\section*{Current distribution on a disk seed with an ohmic interface and a rim contact}

\subsection*{1. Premises and sign conventions}

A circular wafer of radius $R$ carries a metal seed of uniform thickness $d$ and uniform resistivity $\rho_m$. The seed is the cathode. Position on the wafer is $\mathbf r$, with $r=|\mathbf r|$ measured from the centre.

\begin{itemize}
\item[(P1)] The state is steady. The deposit added so far leaves the sheet resistance $R_s=\rho_m/d$ uniform.
\item[(P2)] The seed potential $\phi(\mathbf r)$ does not vary across the thickness $d$. The back of the seed is insulated.
\item[(P3)] A closed contact ring holds the whole rim $r=R$ at one potential $\phi_R$.
\item[(P4)] The electrolyte forms a gap of thickness $g$ and conductivity $\kappa$. Its outer plane has the uniform potential $\Phi_0$, and current crosses the gap along the wafer normal.
\item[(P5)] The electrode kinetics are linear in the current density, with coefficients uniform over the wafer.
\end{itemize}

The current density $i$ is positive when current passes from the electrolyte into the seed, which is the plating direction. The sheet current density $\mathbf K$, a current per unit length, describes conventional current within the seed.

\subsection*{2. One area resistance for kinetics and gap}

Let $\Phi_s$ be the electrolyte potential next to the seed and $U$ the uniform equilibrium potential difference. The overpotential is $\eta=\phi-\Phi_s-U$. By (P5),
\begin{equation}
\eta=\eta_0-\rho_k\, i ,
\label{eq:kin}
\end{equation}
with constants $\eta_0$ and $\rho_k>0$. Linearisation about equilibrium gives $\eta_0=0$. For the Butler--Volmer law with fixed surface concentrations,
\begin{equation}
i=i_{\mathrm{ex}}\left[e^{-\alpha_c F\eta/R_gT}-e^{\alpha_a F\eta/R_gT}\right],
\end{equation}
where $i_{\mathrm{ex}}$ is the exchange current density, $\alpha_a$ and $\alpha_c$ are the apparent transfer coefficients, $F$ is the Faraday constant, $R_g$ the gas constant and $T$ the temperature. The slope at $\eta=0$ is $-i_{\mathrm{ex}}(\alpha_a+\alpha_c)F/R_gT$, so that
\begin{equation}
\rho_k=\frac{R_gT}{(\alpha_a+\alpha_c)F\,i_{\mathrm{ex}}} .
\end{equation}
A tangent taken at another working point has the same form \eqref{eq:kin}, with its own $\rho_k$ and $\eta_0$.

Ohm's law across the gap, by (P4), reads
\begin{equation}
\Phi_0-\Phi_s=\frac{g}{\kappa}\,i .
\label{eq:gap}
\end{equation}
Insert $\Phi_s$ from \eqref{eq:gap} into the definition of $\eta$ and equate the result to \eqref{eq:kin}:
\begin{equation}
\phi-\Phi_0+\frac{g}{\kappa}\,i-U=\eta_0-\rho_k\,i .
\end{equation}
Collect the terms in $i$ and define the local driving voltage $u$:
\begin{equation}
u(\mathbf r)\equiv\Phi_0+U+\eta_0-\phi(\mathbf r)=\rho\, i(\mathbf r),
\qquad \rho=\rho_k+\frac{g}{\kappa} .
\label{eq:ohm}
\end{equation}
The two resistances are in series and add. Since $\rho$ is constant, $u$ and $i$ have the same profile.

\subsection*{3. Charge balance in the seed}

The in-plane current density is $-\nabla\phi/\rho_m$. Multiplication by $d$ gives the sheet current density. Because $u$ and $-\phi$ differ by a constant,
\begin{equation}
\mathbf K=-\frac{1}{R_s}\nabla\phi=\frac{1}{R_s}\nabla u .
\label{eq:sheet}
\end{equation}
In the steady state, the current leaving any patch of seed through its boundary equals the current entering through its face. The divergence theorem turns this balance into
\begin{equation}
\nabla\cdot\mathbf K=i .
\label{eq:div}
\end{equation}
Equations \eqref{eq:ohm}, \eqref{eq:sheet} and \eqref{eq:div} combine to
\begin{equation}
\nabla^2u=\frac{R_s}{\rho}\,u\quad(r<R),
\qquad u=u_R\equiv\Phi_0+U+\eta_0-\phi_R\quad(r=R).
\label{eq:bvp}
\end{equation}
For plating, $u_R>0$. The parameter
\begin{equation}
\xi=R\sqrt{\frac{R_s}{\rho}}
\label{eq:xi}
\end{equation}
is dimensionless, since $R_s$ is a resistance and $\rho$ a resistance times an area.

\subsection*{4. The solution is unique}

Let two solutions of \eqref{eq:bvp}, smooth up to the rim, differ by $w$. Then $\nabla^2w=(\xi/R)^2w$ in the disk and $w=0$ on the rim. Multiply by $w$ and integrate over the disk. Green's identity gives
\begin{equation}
\oint w\,\frac{\partial w}{\partial n}\,dl
-\int|\nabla w|^2\,dA=\frac{\xi^2}{R^2}\int w^2\,dA .
\end{equation}
The boundary term vanishes. The left side is then at most zero and the right side is at least zero, so both vanish and $w=0$. Any smooth function that satisfies \eqref{eq:bvp} is therefore the solution. A radial one suffices, with no separate assumption of axial symmetry.

\subsection*{5. Construction of the solution}

Set $x=r/R$ and try a power series in $x^2$,
\begin{equation}
u=\sum_{k=0}^{\infty}a_k x^{2k} .
\end{equation}
For a radial function,
\begin{equation}
R^2\nabla^2u=\frac1x\frac{d}{dx}\left(x\frac{du}{dx}\right),
\qquad
\frac1x\frac{d}{dx}\left(x\frac{d\,x^{2k}}{dx}\right)=4k^2x^{2k-2} .
\end{equation}
Equating the coefficients of $x^{2k-2}$ in $R^2\nabla^2u=\xi^2u$ gives, for $k\ge1$,
\begin{equation}
4k^2a_k=\xi^2a_{k-1}
\quad\Longrightarrow\quad
a_k=\frac{(\xi/2)^{2k}}{(k!)^2}\,a_0 .
\end{equation}
The ratio $a_k/a_{k-1}=\xi^2/4k^2$ tends to zero. The series therefore converges for every $x$ and may be differentiated and integrated term by term. Its sum is $a_0I_0(\xi x)$, where the modified Bessel functions of orders 0 and 1 are
\begin{equation}
I_0(z)=\sum_{k=0}^{\infty}\frac{(z/2)^{2k}}{(k!)^2},
\qquad
I_1(z)=\sum_{k=0}^{\infty}\frac{(z/2)^{2k+1}}{k!\,(k+1)!} .
\label{eq:bessel}
\end{equation}
Term-by-term differentiation also shows $I_0'=I_1$. The rim condition fixes $a_0=u_R/I_0(\xi)$. Division by $\rho$ yields
\begin{equation}
i(r)=\frac{u_R}{\rho}\,\frac{I_0(\xi r/R)}{I_0(\xi)} .
\label{eq:abs}
\end{equation}
A series in $r^2$ is smooth at the centre, so the uniqueness proof applies.

\subsection*{6. Normalisation by the average}

The average over the wafer area is
\begin{equation}
i_{\mathrm{avg}}=\frac{1}{\pi R^2}\int_0^R i(r)\,2\pi r\,dr
=\frac{u_R}{\rho\,I_0(\xi)}\int_0^1 2x\,I_0(\xi x)\,dx .
\end{equation}
Integrate the series \eqref{eq:bessel}, using $\int_0^1 2x^{2k+1}dx=1/(k+1)$:
\begin{equation}
\int_0^1 2x\,I_0(\xi x)\,dx
=\sum_{k=0}^{\infty}\frac{(\xi/2)^{2k}}{k!\,(k+1)!}
=\frac{2}{\xi}\,I_1(\xi) .
\end{equation}
Hence
\begin{equation}
i_{\mathrm{avg}}=\frac{u_R}{\rho}\,\frac{2I_1(\xi)}{\xi I_0(\xi)} .
\label{eq:avg}
\end{equation}
Dividing \eqref{eq:abs} by \eqref{eq:avg} removes the driving voltage:
\begin{equation}
\boxed{\;\frac{i(r)}{i_{\mathrm{avg}}}
=\frac{\xi}{2}\,\frac{I_0(\xi r/R)}{I_1(\xi)},
\qquad \xi=R\sqrt{\frac{R_s}{\rho}}\;}
\label{eq:main}
\end{equation}
Since $I_0(0)=1$, the centre-to-edge ratio is
\begin{equation}
\boxed{\;\frac{i(0)}{i(R)}=\frac{1}{I_0(\xi)}\;}
\label{eq:ratio}
\end{equation}
The result holds under (P1)--(P5), whether the cell is driven at fixed rim potential or at fixed total current. In the second case \eqref{eq:avg} determines $u_R$.

\subsection*{7. Consequences}

\paragraph{Monotonic profile.} Every term of $I_0$ with $k\ge1$ grows with its argument. The current density therefore rises from centre to rim, and the ratio \eqref{eq:ratio} falls as $\xi$ grows. A continuous, strictly rising profile equals its average at one radius $r_*$, given by
\begin{equation}
I_0(\xi r_*/R)=\frac{2I_1(\xi)}{\xi} .
\label{eq:rstar}
\end{equation}

\paragraph{Small $\xi$.} From \eqref{eq:bessel}, $I_0(\xi x)=1+\xi^2x^2/4+O(\xi^4)$ and $2I_1(\xi)/\xi=1+\xi^2/8+O(\xi^4)$. Their quotient is
\begin{equation}
\frac{i}{i_{\mathrm{avg}}}=1+\frac{\xi^2}{8}\left(2x^2-1\right)+O(\xi^4) .
\end{equation}
To this order the edge exceeds the centre by $\xi^2/4$ of the average, and $r_*=R/\sqrt2$.

\paragraph{Scaling.} Equation \eqref{eq:xi} gives $\xi^2=R^2\rho_m/(d\rho)$. At fixed $\rho_m$ and $\rho$, doubling the radius preserves the relative profile if the seed is made four times as thick.

\paragraph{Sheet current.} Integrating \eqref{eq:div} over a disk of radius $r$ gives $2\pi rK_r=\int_0^r i\,2\pi r'dr'$. With \eqref{eq:main} and the same termwise integration,
\begin{equation}
K_r(r)=\frac{i_{\mathrm{avg}}R}{2}\,\frac{I_1(\xi r/R)}{I_1(\xi)} .
\end{equation}
At the rim $2\pi RK_r=\pi R^2i_{\mathrm{avg}}$: the contact ring collects the total current. The current flows outward, so the seed potential falls towards the rim. By \eqref{eq:ohm} the potential difference is
\begin{equation}
\phi(0)-\phi_R=\rho\,[\,i(R)-i(0)\,] .
\label{eq:drop}
\end{equation}

\paragraph{Resistance.} Let $I=\pi R^2i_{\mathrm{avg}}$ be the total current. Equation \eqref{eq:avg} gives
\begin{equation}
\frac{u_R}{I}=\frac{\rho}{\pi R^2}\,\frac{\xi I_0(\xi)}{2I_1(\xi)}
=\frac{\rho}{\pi R^2}\left[1+\frac{\xi^2}{8}+O(\xi^4)\right] .
\end{equation}
The term in $\xi^2$ equals $R_s/8\pi$. It is the leading contribution of the seed to the resistance.

\subsection*{8. Numerical illustration}

A wafer of diameter 200 mm carries a model metal seed of thickness 100 nm. The seed has an assumed resistivity of 25 $\Omega\,$nm, and the interface an assumed area resistance $\rho=$ 5 $\Omega\,$cm$^2$. The imposed average current density is 5 mA/cm$^2$. The results below belong to this model.

The sheet resistance is $R_s=\rho_m/d=$ 0.250 $\Omega$ per square. With $R=$ 100 mm, equation \eqref{eq:xi} gives $\xi=$ 2.236. The Bessel functions are $I_0(\xi)=$ 2.699 and $I_1(\xi)=$ 1.979. Equation \eqref{eq:main} then gives the following profile.

\begin{center}
\begin{tabular}{ccc}
$r/R$ & $i/i_{\mathrm{avg}}$ & $i$ in mA/cm$^2$\\ \hline
$0$ & 0.565 & 2.83\\
$1/4$ & 0.610 & 3.05\\
$1/2$ & 0.756 & 3.78\\
$3/4$ & 1.04 & 5.19\\
$1$ & 1.53 & 7.63
\end{tabular}
\end{center}

The local value equals the average at $r_*=$ 72.4 mm, by \eqref{eq:rstar}. The total current is 1.57 A, and by \eqref{eq:drop} the seed potential falls by 24.0 mV from centre to rim. The centre-to-edge current ratio is $1/I_0(\xi)=$ 0.370.

The plot below shows the profile \eqref{eq:main} for this seed and for seeds of thickness 25 nm and 400 nm, with $R$, $\rho_m$ and $\rho$ held at the values above. The thinner the seed, the more the current concentrates near the rim, and the farther out the profile crosses its average.

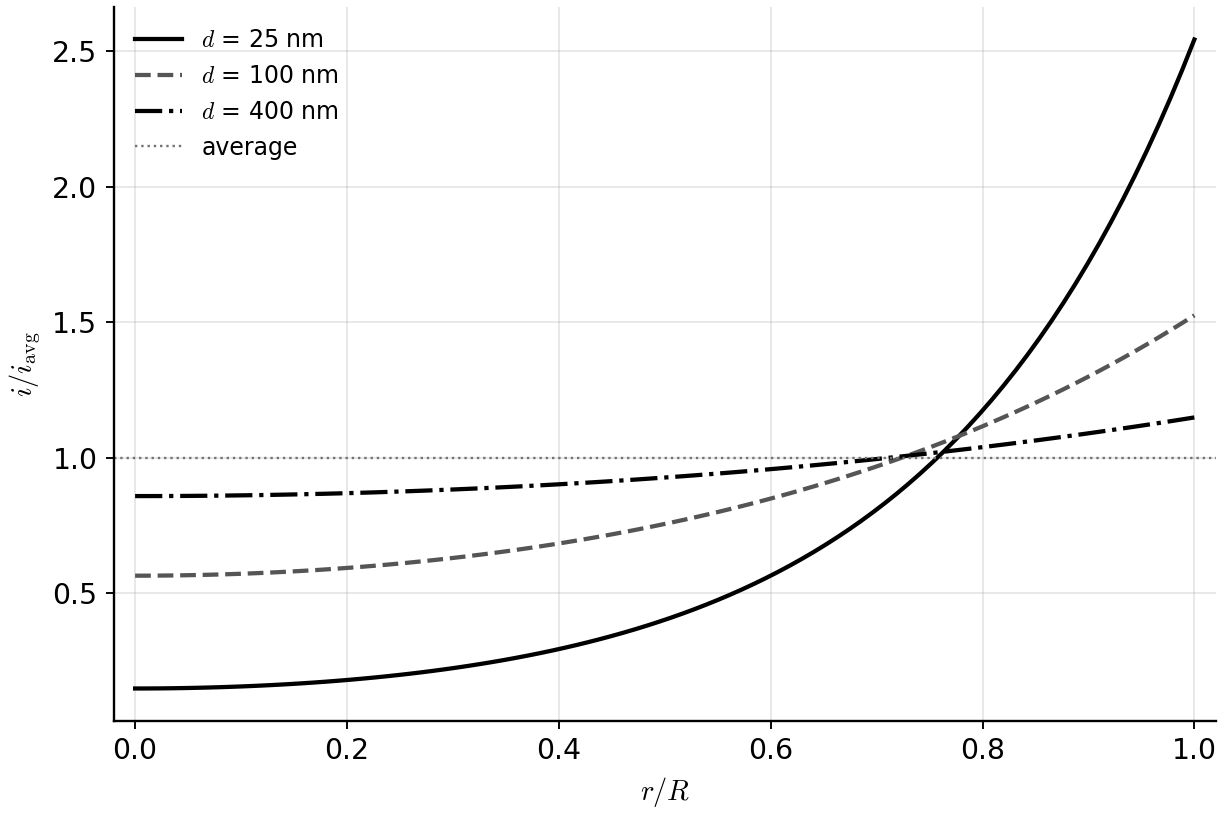

